Student: You claim that two breakdown models can agree at the stress field, in lifetime and in slope, and still disagree at the use field by a fixed amount. The formula on the board is ln(t_inv/t_E) = γ(Es − Eu)²/Eu. If they agree that well where I measure, where does the disagreement come from?

Lecturer: From the curvature. Let me fix the conventions first. E is the magnitude of the oxide field, so E > 0. Both models describe the same failure percentile at the same temperature and the same oxide area. The E model is

t_E(E) = τ_E exp(−γE),

and the 1/E model is

t_inv(E) = τ_inv exp(G/E).

The prefactors τ_E and τ_inv, and the constants γ and G, do not depend on the field. The slope is counted positive when lifetime falls with field, and it uses the natural logarithm: slope = −d ln t/dE.

Student: And "agree at the stress field" means what, exactly?

Lecturer: Two conditions at E = Es. The lifetimes are equal, t_inv(Es) = t_E(Es) = t_s, and the slopes are equal, both γ. On a plot of ln t against E, the E model is then the tangent to the 1/E curve at Es. What we want is the gap at the use field,

D(Eu), where D(E) = ln[t_inv(E)/t_E(E)].

Student: Then give me a case. A flash interpoly oxide, stressed at 8 MV/cm and used at 3 MV/cm.

Lecturer: We treat it as a model oxide. I assume a slope γ = 2.5 cm/MV and a lifetime t_s = 1000 s at the stress field. The numbers that follow belong to this model. First the derivations.

FIRST DERIVATION: ADDING UP THE LOCAL SLOPES

Lecturer: Walk down from Es to Eu and record how much ln t grows at each step. For the E model the slope is the same everywhere:

−d ln t_E/dE = γ.

For the 1/E model, ln t_inv = ln τ_inv + G/E, so

−d ln t_inv/dE = G/E².

Student: That contains G, and nobody gave me G.

Lecturer: The slope match gives it. At E = Es we need G/Es² = γ, hence G = γEs². The local slope of the 1/E model is therefore

−d ln t_inv/dE = γ(Es/E)².

Below Es this exceeds γ. Every step down adds more to ln t_inv than to ln t_E.

Student: So the gap is the sum of the excess slopes?

Lecturer: Yes, because the gap starts from zero. The lifetime match says D(Es) = 0, so the fundamental theorem of calculus gives

D(Eu) = ∫ from Eu to Es of [γEs²/E² − γ] dE.

An antiderivative of the bracket is −γEs²/E − γE. Put in the limits:

D(Eu) = [−γEs − γEs] − [−γEs²/Eu − γEu]
= γ(Es²/Eu − 2Es + Eu)
= γ(Es² − 2EsEu + Eu²)/Eu
= γ(Es − Eu)²/Eu.

Student: I object to the denominator. If curvature is the cause, a Taylor expansion about Es should do, and that would give me Es underneath.

Lecturer: Do the expansion. The second derivative of D is that of G/E, because ln t_E is linear in E:

D″(E) = 2γEs²/E³, so D″(Es) = 2γ/Es.

The value and first derivative of D vanish at Es. The second-order estimate is

½ D″(Es)(Eu − Es)² = γ(Es − Eu)²/Es.

You are right about what that estimate contains. But D″ grows as E falls, and the estimate freezes it at its value at Es. The full result is larger than the estimate by the factor Es/Eu. In our model the estimate is 7.81, while the full gap is 20.8.

Student: Then the denominator is Eu because the curvature changes along the way.

Lecturer: That is what the integral keeps and the second-order estimate drops.

SECOND DERIVATION: A QUADRATIC WITH A DOUBLE ROOT

Student: I would trust it more if you could get there without that integral.

Lecturer: Then forget the integral, and forget the value of G as well. Write the gap directly from the two lifetime laws:

D(E) = ln τ_inv + G/E − ln τ_E + γE.

Let b = ln τ_inv − ln τ_E, with field and lifetime measured in fixed units. Multiply by E:

P(E) = E·D(E) = γE² + bE + G.

This is a quadratic polynomial in E. Its leading coefficient is γ. The other two coefficients, b and G, are unknown.

Student: Two unknowns and two matching conditions. You will solve for them.

Lecturer: There is no need. Translate the conditions into statements about P. Equal lifetimes mean D(Es) = 0, so

P(Es) = Es·D(Es) = 0.

Equal slopes mean D′(Es) = 0. By the product rule,

P′(Es) = D(Es) + Es·D′(Es) = 0.

Student: So P touches zero at Es.

Lecturer: And a quadratic that touches zero is fixed by its leading coefficient. To see it, write P in powers of E − Es:

P(E) = γ(E − Es)² + β(E − Es) + δ.

The leading coefficient is still γ, since it is the coefficient of E². Setting E = Es gives δ = P(Es) = 0. Differentiating and setting E = Es gives β = P′(Es) = 0. What remains is

P(E) = γ(E − Es)².

Divide by E and set E = Eu:

D(Eu) = γ(Eu − Es)²/Eu = γ(Es − Eu)²/Eu.

Student: You never used G = γEs². Is it still true here?

Lecturer: It comes out as a by-product. The constant term of P was G, and the constant term of γ(E − Es)² is γEs². The two are equal, which reproduces the value that the first derivation took from the slope match.

Student: What about a use field above the stress field? My intuition says the sign of the gap should flip.

Lecturer: The square answers that. For γ > 0 and any positive Eu different from Es, D(Eu) is positive. The 1/E model projects the longer lifetime on both sides of the matching point. Geometrically, D″ > 0 makes the 1/E curve convex, and a convex curve lies above its tangent.

WHAT EACH ROUTE ASSUMES

Student: Both routes start from the same two models. How are they different, apart from taste?

Lecturer: They share the matching conditions at Es, the common percentile, temperature and area, and constants that do not depend on field. After that they ask for different things.

The first route asks for the local slopes at every field between Eu and Es, and for ln t to be continuously differentiable there. It does not need a closed formula for either lifetime. The lifetime match enters once, as the starting value of the integral.

The second route asks for the closed formulas at Eu and in a small neighbourhood of Es, with the same constants in both places. It makes no use of the fields in between. But it does need E·D(E) to be a quadratic polynomial, which is a special property of this pair of models.

Student: Show me that the difference matters. Give me a problem that one route can do and the other, as you set it up, can't.

Lecturer: Replace the 1/E model by a power law, t_p = t_s(E/Es)^(−n). Its local slope is n/E, and the match at Es gives n = γEs. The first route needs a new integrand and nothing else:

ln(t_p/t_E) at Eu = ∫ from Eu to Es of [γEs/E − γ] dE
= γ[Es ln(Es/Eu) − (Es − Eu)].

For the model oxide this is 7.12. The second route stops here, because E times this gap contains E ln E and is not a polynomial.

Student: And that number is below the 1/E one. Luck?

Lecturer: No. For E < Es we have 1 < Es/E < (Es/E)². Multiply by γ and you have the local slopes of the three models in order. At any use field below Es, the power law therefore projects a lifetime between the other two.

Student: Now a problem that suits the second route.

Lecturer: Suppose you don't measure a slope at one field. You measure lifetimes at two stress fields, E₁ and E₂, and pass both models through both points. Now D vanishes at E₁ and at E₂, so P has two separate roots. Its leading coefficient is still the E model's γ, which here is the slope of the straight line through the two points. Hence

P(E) = γ(E − E₁)(E − E₂),

and the gap at use is

D(Eu) = γ(Eu − E₁)(Eu − E₂)/Eu.

With stress at 7 and 9 MV/cm and the same assumed γ, the gap is 20. Let E₂ approach E₁ = Es and you recover the tangent result.

Student: Hold on. Between E₁ and E₂ that product is negative.

Lecturer: It is. Between the two stress fields the 1/E model gives the shorter lifetime, because a convex curve lies below its chord. At a use field below both points, both factors are negative and the gap is positive again.

PUTTING IN THE NUMBERS

Student: Back to the tangent match. What do I tell someone who wants a lifetime?

Lecturer: Start with each projection separately. The E model gives

t_E(Eu) = t_s exp[γ(Es − Eu)] = 2.68 × 10⁸ s.

For the 1/E model, G = γEs² = 160 MV/cm, and

t_inv(Eu) = t_s exp[G(1/Eu − 1/Es)] = 3.00 × 10¹⁷ s.

The logarithm of their ratio is 20.8, as the formula requires. The ratio itself is 1.12 × 10⁹, or 9.05 decades.

The two lifetime curves touch at the stress field, and the 1/E curve bends away above the straight line of the E model, so that the gap is wide by the time they reach the use field. Plotted are t_E(E) and t_inv(E) on a logarithmic lifetime axis, both matched at Es = 8 MV/cm with γ = 2.5 cm/MV and t_s = 1000 s.

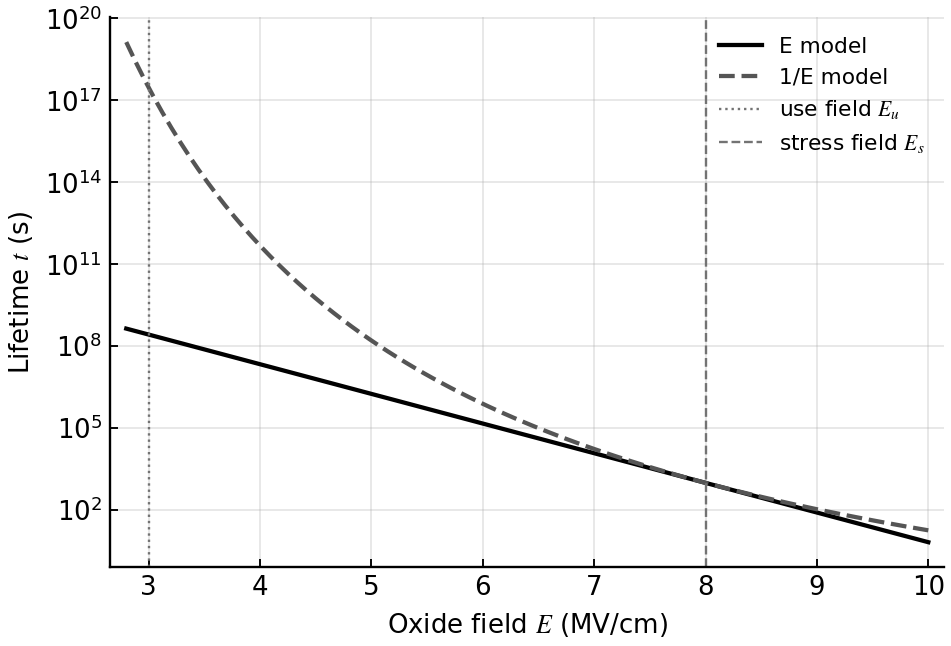

Student: My slope sheet is in decades per MV/cm. Do I have to convert it?

Lecturer: If you want decades out, you may leave decades in. Call that slope γ₁₀. Then γ = γ₁₀ ln 10, and dividing the result by ln 10 gives

log₁₀(t_inv/t_E) = γ₁₀(Es − Eu)²/Eu.

The error to avoid is putting γ₁₀ into the natural-logarithm formula. That makes the logarithm too small by a factor of ln 10.

Student: Suppose the product needs 3 × 10⁸ s at the use field.

Lecturer: Then the choice of model decides the verdict. In our model oxide the E projection falls short of that target and the 1/E projection exceeds it. The lifetime and slope at Es cannot settle the matter, since both models were built to reproduce them.

Student: So I stress at a lower field. How low must I go before the two projections differ by no more than a factor of 10?

Lecturer: Call the new stress field En, and match both models again there. Suppose first that the oxide follows the E model down to En, so that its slope there is still γ. Set the gap equal to the logarithm of the allowed factor k:

γ(En − Eu)²/Eu = ln k.

The solution above Eu is

En = Eu + √(Eu ln k/γ) = 4.66 MV/cm.

Student: And how long does that test take?

Lecturer: Under the same supposition, the lifetime at En is

t_s exp[γ(Es − En)] = 4.21 × 10⁶ s.

Student: But you supposed the E model. If the oxide follows the 1/E model instead, the slope at En isn't γ any more.

Lecturer: Correct, and the first derivation tells you what it is: γ(Es/En)². The gap formula takes the slope at the field where the match is made. At the same En the logarithmic gap therefore becomes

γ(Es/En)²(En − Eu)²/Eu = (Es/En)² ln k.

The projections then differ by a factor of 880 rather than 10.

Student: So the lower test field has to be chosen with the slope measured there, and not with the one I carried down from Es.

Lecturer: Yes. That measured slope also separates the two models: at En the E model predicts 2.5 cm/MV and the 1/E model predicts 7.36 cm/MV. Whichever slope you find, put it into γ(En − Eu)²/Eu together with the field at which you found it.